## Rigid shift of the transfer curve by stored charge

The transfer curve of a floating-gate cell is the drain current $I_D$ recorded while the control-gate voltage $V_{CG}$ is swept. When the floating-gate charge changes by a finite amount $\Delta Q$, the whole curve is translated along the voltage axis by $-\Delta Q/C_{PP}$, where $C_{PP}$ is the capacitance between the control gate and the floating gate. The derivation places no linearity condition on the channel charge.

### Premises and conventions

All voltages are measured from a common reference. The current $I_D$ is positive when it flows into the drain terminal, so it is negative in a conducting p-channel cell with $V_D<V_S$. The source, drain and well voltages are collected in $\mathbf u=(V_S,V_D,V_B)$.

1. The floating gate is an equipotential conductor at potential $V_F$. Its net charge $Q$ stays constant during a sweep.
2. The control gate couples to the floating gate through a constant capacitance $C_{PP}>0$ and has no direct coupling to the channel. No other floating conductor is coupled to the cell.
3. The remaining charge on the floating gate, which faces the channel, source, drain and well, is a function $G(V_F;\mathbf u)$. It is continuous and nondecreasing in $V_F$, and otherwise arbitrary. Constant contact potentials and fixed oxide charges are absorbed in $G$.
4. The sweep is quasi-static and free of hysteresis, so the current is a single-valued function $I_D=J(V_F;\mathbf u)$.
5. The functions $G$ and $J$ are the same before and after the change of $Q$, and $\mathbf u$ is held fixed.

### Step 1: charge balance

The part of the floating-gate charge that faces the control gate is $C_{PP}(V_F-V_{CG})$. Adding the part that faces everything else gives

$$
Q=C_{PP}\,(V_F-V_{CG})+G(V_F;\mathbf u). \tag{1}
$$

Division by $C_{PP}$ and rearrangement put the floating-gate potential on one side and the control voltage and stored charge on the other:

$$
H(V_F;\mathbf u)\equiv V_F+\frac{G(V_F;\mathbf u)}{C_{PP}}
=V_{CG}+\frac{Q}{C_{PP}}. \tag{2}
$$

### Step 2: the floating-gate potential is unique

Take two potentials $V_2>V_1$. Since $G$ is nondecreasing,

$$
H(V_2;\mathbf u)-H(V_1;\mathbf u)\ge V_2-V_1>0 .
$$

Thus $H$ is strictly increasing in its first argument. The same inequality shows that $H$ is unbounded above and below, and $H$ is continuous because $G$ is. By the intermediate value theorem it takes every real value, and by strict monotonicity it takes each value once. It therefore has an inverse $h(\,\cdot\,;\mathbf u)$, and (2) gives

$$
V_F=h\!\left(V_{CG}+\frac{Q}{C_{PP}};\mathbf u\right). \tag{3}
$$

The control voltage and the stored charge enter through one combination.

### Step 3: translation of the curve

Inserting (3) into the current law yields

$$
I_D(V_{CG};Q)=J\!\left(h\!\left(V_{CG}+\frac{Q}{C_{PP}};\mathbf u\right);\mathbf u\right).
$$

Replace $Q$ by $Q+\Delta Q$. The argument of $h$ becomes $(V_{CG}+\Delta Q/C_{PP})+Q/C_{PP}$, so

$$
I_D(V_{CG};Q+\Delta Q)=I_D\!\left(V_{CG}+\frac{\Delta Q}{C_{PP}};Q\right). \tag{4}
$$

Suppose the original curve passes through the point $(V,I)$. Setting $V_{CG}=V-\Delta Q/C_{PP}$ in (4) shows that the new curve passes through $(V-\Delta Q/C_{PP},\,I)$. This holds for every point, with the same displacement:

$$
\boxed{\;\Delta V_{CG}\big|_{I_D,\mathbf u}=-\frac{\Delta Q}{C_{PP}}\;} \tag{5}
$$

No expansion in $\Delta Q$ was made. A threshold voltage defined by a fixed current on the curve shifts by this amount, whatever current level is chosen.

### Why the nonlinear capacitance cancels

Where $G$ is differentiable, define $C_G(V_F)=\partial G/\partial V_F\ge 0$. Differentiating (1) at fixed $\mathbf u$ gives

$$
\left.\frac{\partial V_F}{\partial Q}\right|_{V_{CG}}=\frac{1}{C_{PP}+C_G},
\qquad
\left.\frac{\partial V_F}{\partial V_{CG}}\right|_{Q}=\frac{C_{PP}}{C_{PP}+C_G}.
$$

Each response depends on bias through $C_G$, but their ratio is $1/C_{PP}$. The control-voltage change that compensates a charge change is therefore independent of $C_G$.

The change of $V_F$ at fixed $V_{CG}$ has no such independence. Subtracting (1) before and after the charge change gives

$$
C_{PP}\,\Delta V_F+G(V_F+\Delta V_F;\mathbf u)-G(V_F;\mathbf u)=\Delta Q, \tag{6}
$$

which involves the channel charge at both potentials.

The constancy of $C_{PP}$ is essential. Let the linear coupling charge be replaced by a differentiable function $P(U)$ of $U=V_{CG}-V_F$, with $P'(U)>0$, so that $Q=-P(U)+G(V_F;\mathbf u)$. At fixed $V_F$, an infinitesimal charge $dQ$ then requires $dV_{CG}=-dQ/P'(U)$. Points with different $P'(U)$ move by different amounts, and the shift is no longer rigid.

### Sign for a p-channel cell

Adding $N$ electrons means $\Delta Q=-eN$, with $e>0$, and (5) gives a shift of $+eN/C_{PP}$. Let $|J|$ decrease with increasing $V_F$, as in the p-channel model below. The added electrons lower $V_F$ at fixed $V_{CG}$ and so increase the current magnitude. The threshold moves towards positive voltage.

### Numerical illustration: p-channel model cell

Consider a model cell with source and well at 0 V and drain at −0.1 V. Its channel length is 150 nm. The assumed capacitances are $C_{PP}=$ 0.2 fF to the control gate, $C_{ox}=$ 0.12 fF to the inverted channel, $C_L=$ 0.02 fF to source and well together, and $C_D=$ 0.02 fF to the drain. Contact potentials and fixed charges are set to zero in $G$.

The hole charge in the channel is modelled by

$$
Q_h(V_F)=C_{ox}\,s\,\ln\!\left[1+e^{(V_0-V_F)/s}\right],
$$

with assumed onset potential $V_0=$ −0.6 V and assumed smoothing voltage $s=$ 40 mV. Holes in the channel induce an opposite charge on the floating gate, so

$$
G=C_LV_F+C_D(V_F-V_D)-Q_h(V_F),
$$

$$
C_G=C_L+C_D+\frac{C_{ox}}{1+e^{(V_F-V_0)/s}}>0 .
$$

The channel capacitance is nonlinear, yet premise 3 is satisfied. For a uniform hole charge and a uniform field $|V_D|/L$, the charge per length $Q_h/L$ drifts at speed $\mu|V_D|/L$. The model current is therefore

$$
|I_D|=\frac{\mu\,|V_D|}{L^2}\,Q_h(V_F),
$$

with an assumed hole mobility $\mu=$ 80 cm²/(V s).

Now 2000 electrons are added to an initially uncharged floating gate. The charge change is $\Delta Q=$ −3.20 × 10⁻¹⁶ C, and (5) gives

$$
\Delta V_{CG}=-\frac{\Delta Q}{C_{PP}}=\frac{eN}{C_{PP}},
$$

which equals **1.60 V**.

To test the translation, (1) is solved numerically for $V_F$ in each charge state. The charged cell is evaluated at the control voltage displaced by this shift.

| Uncharged: $V_{CG}$ (V) | Uncharged: $\lvert I_D\rvert$ (nA) | Charged: $V_{CG}$ (V) | Charged: $\lvert I_D\rvert$ (nA) |
|---:|---:|---:|---:|
| −0.5 | 2.12 | 1.10 | 2.12 |
| −1 | 689 | 0.602 | 689 |
| −2 | 3060 | −0.398 | 3060 |

The currents agree in each row. By contrast, at fixed $V_{CG}=$ −2 V the added electrons change $V_F$ by −0.890 V, while at fixed $V_{CG}=$ +1 V they change it by −1.33 V. The floating-gate response depends on bias, but the displacement of the transfer curve does not.

Step 3, the translation of the curve, is illustrated by plotting $|I_D|$ against $V_{CG}$ for the uncharged model cell and for the cell with 2000 added electrons, with source and well held at 0 V, the drain at −0.1 V and the capacitances as given above. The points are the three uncharged currents from the table, each moved along the voltage axis by 1.60 V. They fall on the curve of the charged cell, at low and high current alike.

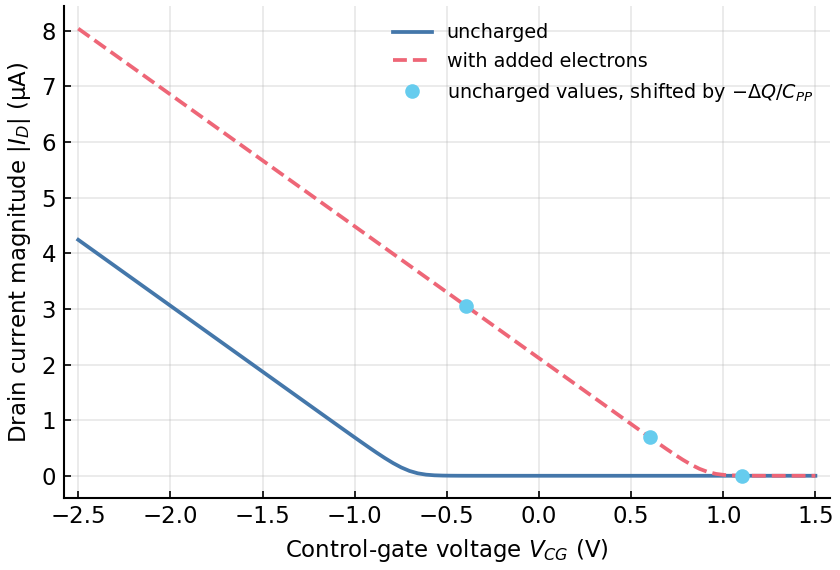

Finally, define the threshold $V_T$ by $|I_D|=I_{ref}=$ 100 nA. Inverting the current law gives the floating-gate potential at threshold,

$$
V_F^*=V_0-s\ln\!\left[\exp\!\left(\frac{I_{ref}L^2}{\mu|V_D|C_{ox}s}\right)-1\right],
$$

and (1) then gives

$$
V_T(Q)=V_F^*+\frac{G(V_F^*;\mathbf u)-Q}{C_{PP}}.
$$

The threshold moves from −0.713 V to 0.889 V. It crosses zero, so a read at $V_{CG}=0$ distinguishes the two states: the model current magnitude is 0.0643 pA without the added electrons and 2.11 µA with them.